# Breakthrough lag of a seasoning film over a fluorinated wall

## Statement

A film of thickness $h$ covers a wall that holds the fluorine concentration at the film's inner face at the constant value $C_0$. The film is initially free of fluorine, and the concentration at its outer face is kept at zero. With a constant diffusion coefficient $D$, the amount of fluorine released through the outer face per unit area up to time $t$ is

$$
Q(t)=\frac{DC_0}{h}\left(t-\frac{h^2}{6D}\right)+R(t),
$$

$$
R(t)=\frac{2hC_0}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/h^2},
\qquad
0<R(t)<\frac{2hC_0}{\pi^2}\,e^{-\pi^2Dt/h^2}\quad(t>0).
$$

At late times $R$ vanishes and the release follows a straight line with slope $J_s$ and time-axis intercept $t_L$:

$$
J_s=\frac{DC_0}{h},\qquad t_L=\frac{h^2}{6D}.
$$

At fixed $D$ and $C_0$, thickness lowers the steady leak as $1/h$ and lengthens the lag as $h^2$.

## Premises and conventions

1. The film occupies $0\le x\le h$, with the wall at $x=0$ and the chamber at $x=h$. Its thickness is constant, and concentrations vary along $x$ alone.
2. $C(x,t)$ is the number of mobile fluorine atoms per unit volume of film. $C_0$ is therefore a concentration inside the film at its inner face, not the fluorine content of the wall.
3. The flux, positive towards the chamber, obeys Fick's law $J=-D\,\partial C/\partial x$ with constant $D>0$. Fluorine is neither trapped nor consumed in the film, so that
$$
\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2}.
$$
4. The boundary conditions for $t>0$ are $C(0,t)=C_0$ and $C(h,t)=0$. The initial condition is $C(x,0)=0$ for $0<x<h$, and $C$ is the bounded solution.
5. The released amount is $Q(t)=\int_0^tJ(h,t')\,dt'$, in atoms per unit area.

## Proof

### Step 1: a balance that isolates the outer flux

Define the first moment of the concentration,

$$
M(t)=\int_0^h x\,C(x,t)\,dx .
$$

For $t>0$ the solution is smooth up to both faces. Differentiating under the integral, inserting the diffusion equation and integrating by parts gives

$$
\frac{dM}{dt}=D\int_0^h x\,\frac{\partial^2C}{\partial x^2}\,dx
=D\left[x\,\frac{\partial C}{\partial x}-C\right]_0^h .
$$

At $x=h$ the bracket equals $h\,\partial C/\partial x|_{h}$, because $C(h,t)=0$. At $x=0$ it equals $-C_0$. Hence

$$
\frac{dM}{dt}=DC_0-h\,J(h,t).
$$

The weight $x$ has removed the unknown flux at the wall.

The maximum principle gives $0\le C\le C_0$, and $C$ tends to zero at each interior point as $t\to0^+$. By dominated convergence, $M(t)\to0$ in that limit. Integrating the balance from zero to $t$ therefore yields

$$
Q(t)=\frac{DC_0\,t}{h}-\frac{M(t)}{h}.
$$

### Step 2: the steady profile supplies the lag

The time-independent solution with the same boundary values is linear:

$$
C_s(x)=C_0\left(1-\frac{x}{h}\right).
$$

Its flux is $J_s=DC_0/h$, and its first moment is

$$
M_s=C_0\int_0^h\left(x-\frac{x^2}{h}\right)dx
=C_0\left(\frac{h^2}{2}-\frac{h^2}{3}\right)=\frac{C_0h^2}{6}.
$$

Adding and subtracting $M_s/h$ in the result of Step 1 gives

$$
Q(t)=\frac{DC_0}{h}\left(t-\frac{h^2}{6D}\right)+R(t),\qquad
R(t)=\frac{M_s-M(t)}{h}.
$$

It remains to evaluate $R$ and to show that it vanishes.

### Step 3: the transient

Let $v=C_s-C$. Since both terms satisfy the diffusion equation, so does $v$. It is zero at both faces for $t>0$ and starts from $v(x,0)=C_s(x)$. The functions $\sin(n\pi x/h)$ vanish at both faces and form a complete set on the film, so

$$
v(x,t)=\sum_{n=1}^{\infty}b_n\sin\frac{n\pi x}{h}\;e^{-n^2\pi^2Dt/h^2}.
$$

The exponential follows from inserting each term into the diffusion equation. Orthogonality of the sines fixes the coefficients:

$$
b_n=\frac{2}{h}\int_0^hC_0\left(1-\frac{x}{h}\right)\sin\frac{n\pi x}{h}\,dx=\frac{2C_0}{n\pi}.
$$

For each $t>0$ the exponentials make the series uniformly convergent in $x$, which permits integration term by term. The required integral is

$$
\int_0^hx\sin\frac{n\pi x}{h}\,dx=\frac{(-1)^{n+1}h^2}{n\pi}.
$$

Therefore

$$
R(t)=\frac1h\int_0^hx\,v\,dx
=\frac{2hC_0}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}\,e^{-n^2\pi^2Dt/h^2}.
$$

### Step 4: the bound and the late-time limit

For $t>0$ the terms alternate in sign, and their magnitudes decrease strictly to zero. The sum of such a series lies between zero and its first term, which is positive here. This is the stated bound on $R$. Its right-hand side tends to zero as $t\to\infty$, so $Q(t)-J_s(t-t_L)\to0$. This completes the proof.

## Consequences

**When the line applies.** At $t=3t_L=h^2/(2D)$ the line has the value $C_0h/3$. Dividing the bound on $R$ by this value gives

$$
\frac{R(3t_L)}{J_s(3t_L-t_L)}<\frac{6}{\pi^2}\,e^{-\pi^2/2},
$$

which is 0.437 %. The bound on $R$ falls with time while the line rises, so the relative correction stays below this value at all later times.

**Flux at the lag time.** Differentiating $Q$ for $t>0$ gives

$$
J(h,t)=\frac{DC_0}{h}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2\pi^2Dt/h^2}\right].
$$

At $t=t_L$ this flux is 61.7 % of the steady value. The lag is thus the intercept of the late-time line, not a time before which the film is tight.

**What the film withholds.** Relative to a steady leak that starts at $t=0$, the late-time release is smaller by $J_st_L=C_0h/6$, independent of $D$. The film then contains

$$
\int_0^hC_s\,dx=\frac{C_0h}{2}.
$$

By conservation, the wall has supplied the released amount plus this content, which is $J_st+C_0h/3$ at late times. The withheld amount is smaller than the stored amount because the initially empty film draws extra fluorine from the wall.

## Numerical illustration: amorphous silicon over an $\mathrm{AlF_3}$-coated wall

Consider an amorphous silicon film of thickness 200 nm. The model uses an assumed fluorine diffusion coefficient of 10⁻¹³ cm²/s and an assumed concentration $C_0$ of 10¹⁹ cm⁻³ at the inner face. The coating enters through the premise that it maintains this $C_0$. The results belong to this model.

The steady leak is

$$
J_s=\frac{DC_0}{h},
$$

or 5.00 × 10¹⁰ atoms per cm² and second. The lag $h^2/(6D)$ is 667 s.

After 3600 s, which exceeds $3t_L$, the late-time line gives a release of 1.47 × 10¹⁴ atoms per cm². The bound on $R$ is 5.62 × 10⁹ atoms per cm². A steady leak without lag would have released 1.80 × 10¹⁴ atoms per cm² in the same time.

Doubling the thickness at the same $D$ and $C_0$ gives the second column:

| Quantity | Original film | Doubled film |
|---|---|---|
| Thickness (nm) | 200 | 400 |
| Steady leak (cm⁻² s⁻¹) | 5.00 × 10¹⁰ | 2.50 × 10¹⁰ |
| Lag (s) | 667 | 2670 |
| Release from the line (cm⁻²) | 1.47 × 10¹⁴ | 2.33 × 10¹³ |
| Release including $R$ (cm⁻²) | 1.47 × 10¹⁴ | 3.21 × 10¹³ |

The steady leak is halved and the lag is quadrupled. For the doubled film the chosen time lies before $3t_L$, and the transient $R$ supplies 27.4 % of the release. Its release at this time must therefore be taken from the full expression for $Q$.

Time $t$ is the horizontal axis of the plot, which shows the full release $Q$ and its late-time line for film thicknesses of 200 nm and 400 nm, with $D$ fixed at 10⁻¹³ cm²/s and $C_0$ at 10¹⁹ cm⁻³. Each line crosses zero at its lag $t_L$, where the full release is already positive. The full curve then approaches the line from above, later for the thicker film.

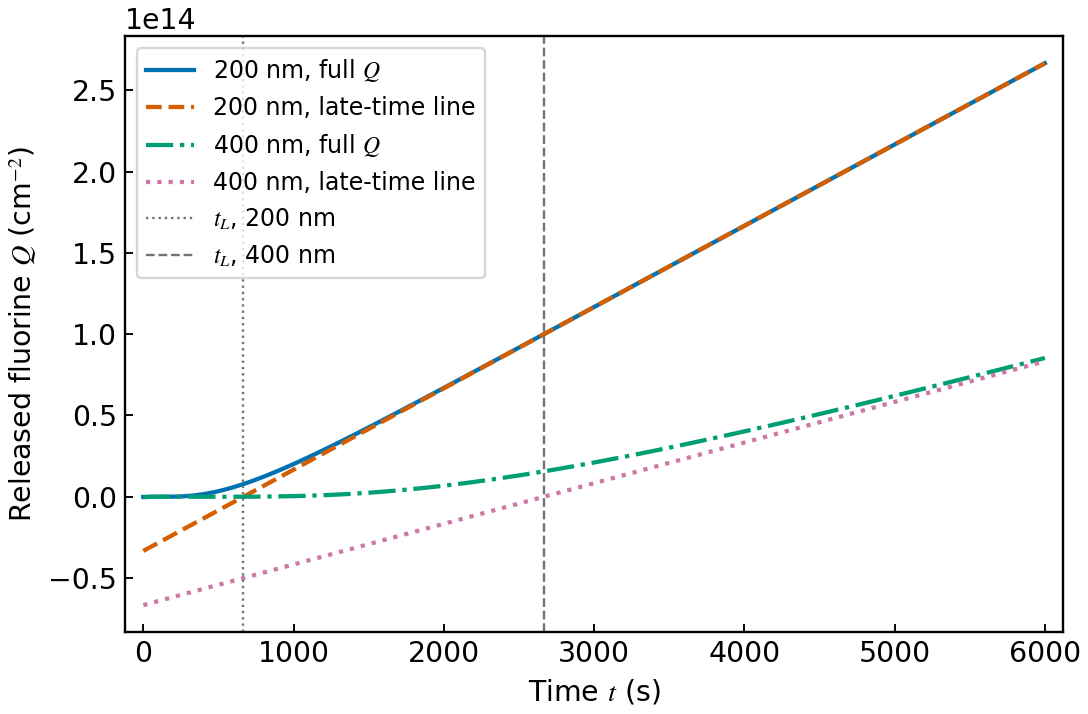

